\section{Equipartition of atomic-level stress fluctuations}

Consider $N$ classical atoms in a periodic cell of fixed size and shape at temperature $T$. Each atom $n$ is assigned a volume $V_{\mathrm a}$ and a local stress tensor with six independent components, one pressure and five shears. The aim is the thermal variance of these components. It follows from a count of degrees of freedom together with a premise on how the elastic energy is shared.

\subsection*{Premises and conventions}

Tensile stress is positive, and pressure is positive in compression. Repeated Cartesian indices are summed. Angle brackets denote canonical averages.

\begin{enumerate}
\item \emph{Local elasticity.} The local strain $\varepsilon_{ij}$ of an atom is measured from a reference state in which every local stress vanishes. Local stress follows from local strain by the isotropic Hooke law with bulk modulus $B>0$ and shear modulus $G>0$. These are instantaneous local moduli: they describe the response of a neighbourhood whose atoms do not change places. The values of $V_{\mathrm a}$, $B$ and $G$ are the same for all atoms.
\item \emph{Additive energy.} The potential energy $U$, counted from the reference state, is the sum of the local elastic energies.
\item \emph{Linear kinematics.} The local strains are linear functions of the $3N$ atomic displacements. All local strains vanish together only for the three uniform translations.
\item \emph{Classical statistics.} Configurations have the weight $\exp(-U/k_{\mathrm B}T)$.
\item \emph{Equal sharing.} The mean elastic energy is the same for each of the $6N$ stress components.
\end{enumerate}

The first four premises fix the total elastic energy. The fifth distributes it.

\subsection*{Elastic energy in terms of stress}

Let $\theta=\varepsilon_{ii}$ be the volume strain of an atom and $e_{ij}=\varepsilon_{ij}-\theta\delta_{ij}/3$ the traceless part of its strain. Hooke's law reads
\begin{equation}
\sigma_{ij}=B\theta\,\delta_{ij}+2G\,e_{ij}.
\label{eq:hooke}
\end{equation}
Its trace gives the pressure, and the remainder is the deviatoric stress:
\begin{equation}
p=-\tfrac13\sigma_{ii}=-B\theta,\qquad s_{ij}=\sigma_{ij}+p\,\delta_{ij}=2G\,e_{ij}.
\label{eq:ps}
\end{equation}
The elastic energy of the atom is $V_{\mathrm a}\sigma_{ij}\varepsilon_{ij}/2$. Because $e_{ii}=0$, the products of volume strain and traceless strain cancel, which leaves
\begin{equation}
\frac{V_{\mathrm a}}{2}\sigma_{ij}\varepsilon_{ij}
=V_{\mathrm a}\left(\frac{B\theta^2}{2}+G\,e_{ij}e_{ij}\right)
=V_{\mathrm a}\left(\frac{p^2}{2B}+\frac{s_{ij}s_{ij}}{4G}\right).
\label{eq:energy1}
\end{equation}

Five shear components are now chosen so that they enter the energy with equal weight:
\begin{equation}
\tau_1=s_{xy},\quad \tau_2=s_{yz},\quad \tau_3=s_{zx},\quad
\tau_4=\tfrac12(s_{xx}-s_{yy}),\quad \tau_5=\tfrac{\sqrt3}{2}\,s_{zz}.
\label{eq:tau}
\end{equation}
Since $s_{zz}=-(s_{xx}+s_{yy})$, the last two satisfy
\begin{equation}
\tau_4^2+\tau_5^2=\tfrac14(s_{xx}-s_{yy})^2+\tfrac34(s_{xx}+s_{yy})^2
=s_{xx}^2+s_{yy}^2+s_{xx}s_{yy}
=\tfrac12\left(s_{xx}^2+s_{yy}^2+s_{zz}^2\right).
\end{equation}
Each off-diagonal element occurs twice in $s_{ij}s_{ij}$, so that $\sum_k\tau_k^2=s_{ij}s_{ij}/2$. Summing Eq.~(\ref{eq:energy1}) over the atoms yields
\begin{equation}
U=\sum_{n=1}^{N}V_{\mathrm a}\left(\frac{p_n^2}{2B}+\sum_{k=1}^{5}\frac{\tau_{nk}^2}{2G}\right).
\label{eq:U}
\end{equation}

\subsection*{Thermal covariance of the stresses}

Collect the $6N$ scaled stresses
\begin{equation}
x_{n0}=\sqrt{V_{\mathrm a}/B}\;p_n,\qquad x_{nk}=\sqrt{V_{\mathrm a}/G}\;\tau_{nk}\quad(k=1,\dots,5)
\label{eq:x}
\end{equation}
in one column vector $x$. Equation~(\ref{eq:U}) becomes $U=x^{\mathsf T}x/2$.

The components of $x$ are not free coordinates, because they all derive from the atomic displacements. Remove the three uniform translations by fixing the centre of mass, and let $q$ contain the remaining $r=3N-3$ displacement coordinates. By linear kinematics and Hooke's law there is a constant matrix $M$, with $6N$ rows and $r$ columns, such that
\begin{equation}
x=Mq,\qquad U=\tfrac12\,q^{\mathsf T}Kq,\qquad K=M^{\mathsf T}M.
\label{eq:M}
\end{equation}
If $U=0$, all stresses vanish. Then all strains vanish because $B$ and $G$ are positive, and $q=0$ by the third premise. Hence $K$ is positive definite and has an inverse.

Diagonalise $K$ by an orthogonal change of coordinates from $q$ to $\eta$, with eigenvalues $\kappa_\alpha>0$. The Boltzmann weight factorises into Gaussians, and
\begin{equation}
\langle\eta_\alpha^2\rangle=
\frac{\int_{-\infty}^{\infty}\eta^2\,e^{-\kappa_\alpha\eta^2/2k_{\mathrm B}T}\,d\eta}
{\int_{-\infty}^{\infty}e^{-\kappa_\alpha\eta^2/2k_{\mathrm B}T}\,d\eta}
=\frac{k_{\mathrm B}T}{\kappa_\alpha},\qquad
\langle\eta_\alpha\eta_\beta\rangle=0\quad(\alpha\ne\beta).
\label{eq:gauss}
\end{equation}
Transformed back, this is $\langle qq^{\mathsf T}\rangle=k_{\mathrm B}T\,K^{-1}$. The covariance matrix of the scaled stresses is therefore
\begin{equation}
\langle xx^{\mathsf T}\rangle=M\langle qq^{\mathsf T}\rangle M^{\mathsf T}=k_{\mathrm B}T\,P,\qquad P=MK^{-1}M^{\mathsf T}.
\label{eq:cov}
\end{equation}

The matrix $P$ is symmetric, and it is a projector:
\begin{equation}
P^2=MK^{-1}(M^{\mathsf T}M)K^{-1}M^{\mathsf T}=MK^{-1}M^{\mathsf T}=P.
\label{eq:proj}
\end{equation}
The cyclic property of the trace gives its rank,
\begin{equation}
\operatorname{tr}P=\operatorname{tr}\left(K^{-1}M^{\mathsf T}M\right)=r=3N-3.
\label{eq:trace}
\end{equation}
The mean potential energy is thus $\langle U\rangle=\operatorname{tr}\langle xx^{\mathsf T}\rangle/2=(3N-3)k_{\mathrm B}T/2$, or $3k_{\mathrm B}T/2$ per atom for $N\to\infty$. This is ordinary equipartition over the displacement coordinates.

\subsection*{Equal sharing among the components}

The mean energy held by component $i$ is $\langle x_i^2\rangle/2=k_{\mathrm B}T\,P_{ii}/2$. By the fifth premise all $6N$ diagonal elements are equal, so each is the trace divided by $6N$:
\begin{equation}
P_{ii}=\frac{3N-3}{6N}\;\longrightarrow\;\frac12\qquad(N\to\infty).
\label{eq:half}
\end{equation}
Each component then holds $k_{\mathrm B}T/4$. Restoring the units of stress with Eq.~(\ref{eq:x}) gives
\begin{equation}
\boxed{\;\frac{V_{\mathrm a}\langle p^2\rangle}{2B}=\frac{V_{\mathrm a}\langle\tau_k^2\rangle}{2G}=\frac{k_{\mathrm B}T}{4}\;}
\qquad(k=1,\dots,5).
\label{eq:main}
\end{equation}

\subsection*{Why the share is not $k_{\mathrm B}T/2$}

Six independent coordinates per atom, each with a quadratic energy, would hold $k_{\mathrm B}T/2$ apiece. Their sum, $3k_{\mathrm B}T$ per atom, is twice the energy found above. The factor of two arises because $6N$ stresses are generated by $3N-3$ coordinates, which forces correlations among the stresses. Their total strength follows from the diagonal part of $P^2=P$:
\begin{equation}
\sum_{j\ne i}P_{ij}^2=P_{ii}-P_{ii}^2\;\longrightarrow\;\frac14\qquad(N\to\infty).
\label{eq:corr}
\end{equation}
The right-hand side is not zero, so every stress component is correlated with at least one other component, on the same atom or on another one.

A small algebraic model displays this. Take three coordinates $q$ and six scaled stresses $x=(q,Rq)$, where $R$ is a rotation matrix. Then $K=2\cdot\mathbf 1$ and
\begin{equation}
P=\frac12\begin{pmatrix}\mathbf 1&R^{\mathsf T}\\ R&\mathbf 1\end{pmatrix}.
\label{eq:toy}
\end{equation}
All six diagonal elements equal $1/2$. The squares of the off-diagonal elements in any row add up to $1/4$, since the rows and columns of $R$ have unit length.

Equation~(\ref{eq:corr}) also shows what remains if equal sharing is dropped. Its left-hand side cannot be negative, so $0\le P_{ii}\le1$. The first four premises alone therefore place $V_{\mathrm a}\langle p^2\rangle/2B$ between zero and $k_{\mathrm B}T/2$. The value $k_{\mathrm B}T/4$ requires the fifth premise.

\subsection*{Volume strain and its arrest}

From $\theta=-p/B$ and Eq.~(\ref{eq:main}),
\begin{equation}
\langle\theta^2\rangle=\frac{\langle p^2\rangle}{B^2}=\frac{k_{\mathrm B}T}{2BV_{\mathrm a}}.
\label{eq:theta}
\end{equation}
Each $\theta_n$ is a linear function of the Gaussian coordinates $q$ and has zero mean. Its own distribution is therefore the Gaussian
\begin{equation}
w(\theta)=\sqrt{\frac{BV_{\mathrm a}}{\pi k_{\mathrm B}T}}\;\exp\left(-\frac{BV_{\mathrm a}\theta^2}{k_{\mathrm B}T}\right).
\label{eq:dist}
\end{equation}
The exponent is twice the local energy $BV_{\mathrm a}\theta^2/2$ divided by $k_{\mathrm B}T$. The correlations thus make this distribution narrower, by a factor $\sqrt2$ in width, than the Boltzmann factor of the volumetric energy taken alone.

To describe a glass, add a sixth premise: on cooling, the structure is arrested at a temperature $T_{\mathrm f}$, and each atom keeps the volume strain it had at that moment. The frozen-in strain, averaged over atoms and over independently cooled samples, then has the root-mean-square value
\begin{equation}
\theta_{\mathrm{rms}}=\sqrt{\frac{k_{\mathrm B}T_{\mathrm f}}{2BV_{\mathrm a}}}.
\label{eq:frozen}
\end{equation}
Under this premise it does not change on further cooling. A higher arrest temperature leaves a larger strain, in proportion to $\sqrt{T_{\mathrm f}}$ at fixed $B$ and $V_{\mathrm a}$.

\subsection*{Numerical illustration: a model Pd--Si glass}

Consider the interior of an amorphous Pd--Si contact film, represented by a model with four assumed parameters: arrest temperature $T_{\mathrm f}=$ 650\,K, atomic volume $V_{\mathrm a}=$ 14\,\AA$^3$, and instantaneous local moduli $B=$ 180\,GPa and $G=$ 35\,GPa. Pd and Si atoms are given the same volume and moduli, as the first premise requires.

At arrest, each stress component holds $k_{\mathrm B}T_{\mathrm f}/4=$ 14.0\,meV, and the six together hold 84.0\,meV per atom. Equation~(\ref{eq:main}) gives a root-mean-square pressure of 7.60\,GPa and a root-mean-square value of 3.35\,GPa for each shear component. The pressure fluctuation is the larger of the two because $B>G$ while the energies are equal.

Equation~(\ref{eq:frozen}) gives the frozen-in volume strain of the model,
\begin{equation}
\theta_{\mathrm{rms}}=\text{4.22\,\%},
\end{equation}
which corresponds to a root-mean-square deviation of 0.591\,\AA$^3$ in the volume of an atom.

The plot below compares the distribution of Eq.~(\ref{eq:dist}) at arrest with the normalised Boltzmann factor of the volumetric energy taken alone, both for $T_{\mathrm f}=$ 650\,K, $V_{\mathrm a}=$ 14\,\AA$^3$ and $B=$ 180\,GPa. The correlations among the stresses make the distribution narrower and raise its peak by the same factor $\sqrt2$.

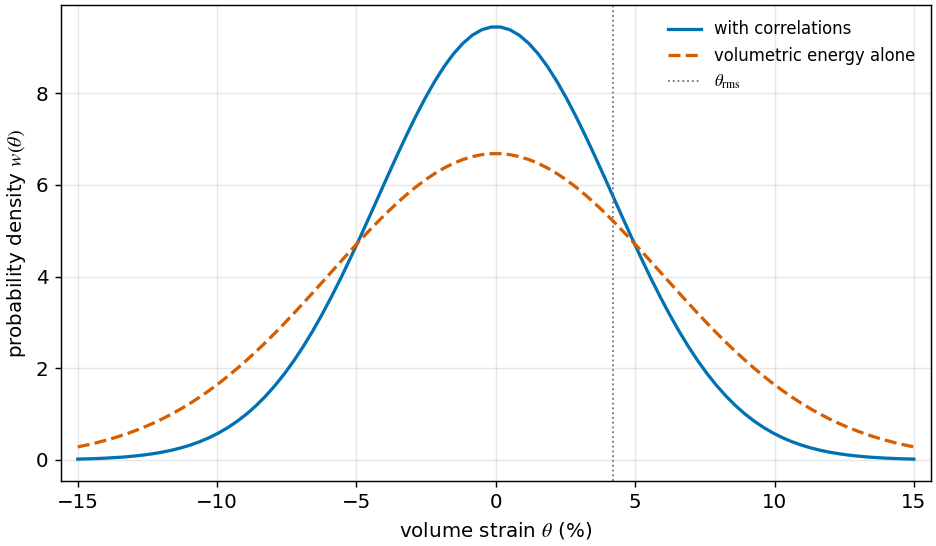

